Dear colleague,

Hillert's two-step scheme gets new chemical potentials from one small linear system and then new site fractions phase by phase. The potentials come out as full new values. Below, a wrong attempt takes them for increments; the repair follows, with one iteration for liquid and fcc in a model of Ag–Cu.

## Model and starting point

Each phase $\alpha$ has one sublattice and one site per formula unit. With $x=y_{\rm Cu}$ and $1-x=y_{\rm Ag}$,

$$G^\alpha=(1-x)\,d^\alpha_{\rm Ag}+x\,d^\alpha_{\rm Cu}+RT[(1-x)\ln(1-x)+x\ln x]+\Omega^\alpha x(1-x).$$

Energies are per mole of atoms, relative to the pure fcc elements at the same $T$ and $P$, so $d^{\rm fcc}_{\rm Ag}=d^{\rm fcc}_{\rm Cu}=0$. At 1100 K I use the assumed values $d^{\rm liq}_{\rm Ag}=$ 1.2 kJ/mol, $d^{\rm liq}_{\rm Cu}=$ 2.5 kJ/mol, $\Omega^{\rm liq}=$ 13 kJ/mol and $\Omega^{\rm fcc}=$ 25 kJ/mol. All results are therefore the model's.

The system holds 0.85 mol Ag and 0.15 mol Cu. The starting phase amounts are $n^{\rm fcc}=$ 0.5 mol and $n^{\rm liq}=$ 0.5 mol. Write $G'=dG/dx$ and

$$D=\frac{d^2G}{dx^2}=\frac{RT}{x(1-x)}-2\Omega .$$

| Phase | starting $x$ | $G$ (kJ/mol) | $G'$ (kJ/mol) | $D$ (kJ/mol) |
|---|---|---|---|---|
| fcc | 0.08 | −0.710 | −1.34 | 74.3 |
| liquid | 0.25 | −1.18 | −2.25 | 22.8 |

The tangent to the liquid curve at its starting composition supplies old potentials: $\mu^0_{\rm Ag}=G-xG'=$ −0.619 kJ/mol and $\mu^0_{\rm Cu}=G+(1-x)G'=$ −2.87 kJ/mol.

## Wrong attempt: potentials taken as increments

The linear system contains one equation per phase,

$$(1-x^\alpha)\mu_{\rm Ag}+x^\alpha\mu_{\rm Cu}=G^\alpha .$$

Its solution is −0.488 kJ/mol for Ag and −3.26 kJ/mol for Cu. "Newton's method yields corrections," the attempt argues, "so I add these to the old values":

$$\mu_A^{\rm new}=\mu_A^0+\mu_A^{\rm solved}.$$

This gives −1.11 kJ/mol for Ag and −6.12 kJ/mol for Cu. The composition step $\Delta x=(\mu_{\rm Cu}-\mu_{\rm Ag}-G')/D$ then leads to the wrong answer $x^{\rm fcc}=$ 0.0304, $x^{\rm liq}=$ 0.128.

## The symptom

Put the reported potentials back into the liquid's equation. The left side is −2.36 kJ/mol, while $G^{\rm liq}$ is −1.18 kJ/mol. The factor is 2, because the old tangent and the solved potentials each contribute $G^{\rm liq}$.

Which potentials satisfy both phase equations at the starting compositions? The figure shows the model's $G$ curves at 1100 K, with the parameters given above, and the lines $(1-x)\mu_{\rm Ag}+x\mu_{\rm Cu}$ for the solved and the wrong potentials. The solved line passes through both starting states, at $x^{\rm fcc}=$ 0.08 and $x^{\rm liq}=$ 0.25, whereas the wrong line runs below both.

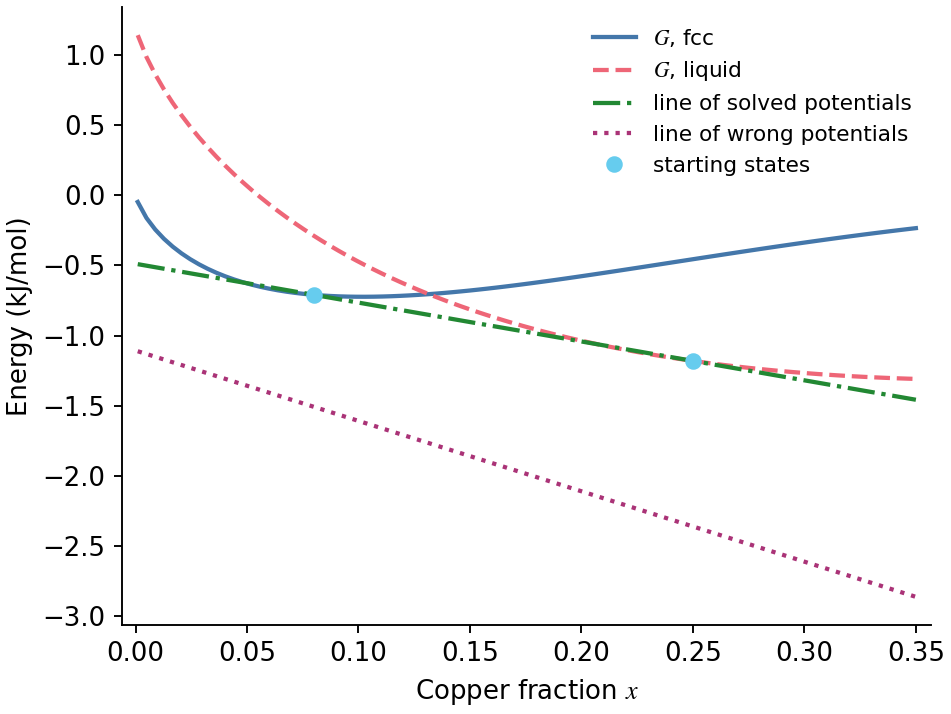

The copper balance fails too. With the phase-amount changes from the same linear system, its linearised form is violated by 0.0645 mol.

## The faulty line

It is $\mu_A^{\rm new}=\mu_A^0+\mu_A^{\rm solved}$. The equations that were solved contain no $\mu_A^0$, so their unknowns cannot be differences from it. The derivation shows why.

## Mended derivation

Let $M_A^\alpha$ be the moles of $A$ per formula unit, linear in the site fractions $y_i$. Minimise $\sum_\alpha n^\alpha G^\alpha$ at given $T$, $P$ and amounts $N_A$, with multipliers $\mu_A$ for the mass balances and $\pi_s$ for the condition that the fractions on sublattice $s$ sum to one. For phases with $n^\alpha>0$, stationarity requires

$$\frac{\partial G}{\partial y_i}=\sum_A\mu_A\frac{\partial M_A}{\partial y_i}+\pi_{s(i)},\qquad G=\sum_A M_A\mu_A .$$

**Step one, within a phase.** Expand the first condition about the current $y$ and $T$, at fixed $P$:

$$\sum_j\frac{\partial^2G}{\partial y_i\partial y_j}\Delta y_j-\pi_{s(i)}=\sum_A\mu_A\frac{\partial M_A}{\partial y_i}-\frac{\partial G}{\partial y_i}-\frac{\partial^2G}{\partial y_i\partial T}\Delta T .$$

The multipliers already enter linearly, so they need no expansion and stand here with their new full values. Border the Hessian with the site constraints $\sum_{i\in s}\Delta y_i=0$ and assume that the bordered matrix is invertible. If $e_{ij}$ is the block of its inverse that belongs to the site fractions, then

$$\Delta y_i=\sum_j e_{ij}\left(\sum_A\mu_A\frac{\partial M_A}{\partial y_j}-\frac{\partial G}{\partial y_j}-\frac{\partial^2G}{\partial y_j\partial T}\Delta T\right).$$

**Step two, between phases.** Now set $\Delta T=0$. The condition $G=\sum_A M_A\mu_A$ is taken at the current $y$. Expanding it in $y$ would add $\sum_i(\partial G/\partial y_i-\sum_A\mu_A\,\partial M_A/\partial y_i)\Delta y_i$ to its left side. By step one this equals $-\sum_{ij}\Delta y_i(\partial^2G/\partial y_i\partial y_j)\Delta y_j$, which is of second order and drops out of a linear scheme.

The linearised mass balance is

$$\sum_\alpha\left(n^\alpha\sum_i\frac{\partial M_A^\alpha}{\partial y_i}\Delta y_i^\alpha+M_A^\alpha\Delta n^\alpha\right)=N_A-\sum_\alpha n^\alpha M_A^\alpha .$$

Substituting $\Delta y_i$ leaves the $\mu_A$ and $\Delta n^\alpha$ as unknowns. Together with the phase equations, the system has as many equations and unknowns as there are components plus stable phases: four here.

**One iteration by hand.** For two species on one sublattice, the bordered inverse gives $e_{11}=e_{22}=1/D$ and $e_{12}=e_{21}=-1/D$, hence the composition step used above. The two phase equations give

$$\mu_{\rm Cu}-\mu_{\rm Ag}=\frac{G^{\rm liq}-G^{\rm fcc}}{x^{\rm liq}-x^{\rm fcc}}=\text{slope of the chord},$$

which is −2.77 kJ/mol. Inserted directly, it yields $\Delta x^{\rm fcc}=$ −0.0193 and $\Delta x^{\rm liq}=$ −0.0229.

The starting amounts already sum to the total, so $\Delta n^{\rm fcc}=-\Delta n^{\rm liq}$. The copper balance then gives

$$\Delta n^{\rm liq}=\frac{N_{\rm Cu}-\sum_\alpha n^\alpha(x^\alpha+\Delta x^\alpha)}{x^{\rm liq}-x^{\rm fcc}},$$

or 0.0360 mol, with $x^\alpha$ and $n^\alpha$ at their starting values.

## Size of the error

Subtracting the correct update from the wrong one gives

$$\delta\mu_A=\mu_A^0,\qquad \delta x^\alpha=\frac{\mu^0_{\rm Cu}-\mu^0_{\rm Ag}}{D^\alpha}.$$

The composition errors are −0.0303 in fcc and −0.0987 in the liquid. The last column below follows from three further correct iterations, after which each element has the same chemical potential in both phases to the digits shown.

| Quantity | Wrong, one iteration | Correct, one iteration | Correct, converged |
|---|---|---|---|
| $\mu_{\rm Ag}$ (kJ/mol) | −1.11 | −0.488 | −0.503 |
| $\mu_{\rm Cu}$ (kJ/mol) | −6.12 | −3.26 | −3.23 |
| $x^{\rm fcc}$ | 0.0304 | 0.0607 | 0.0641 |
| $x^{\rm liq}$ | 0.128 | 0.227 | 0.230 |

The correct iteration brings both compositions closer to the converged state; the wrong one takes both farther away than they were at the start.

If you prefer increments $\Delta\mu_A=\mu_A-\mu_A^0$, the old values must also enter the equations. The phase equation becomes $\sum_A M_A\Delta\mu_A=G-\sum_A M_A\mu_A^0$, and in the step formula $\mu_A$ is replaced by $\mu_A^0+\Delta\mu_A$. Adding $\mu_A^0$ to that solution returns the same full potentials as before.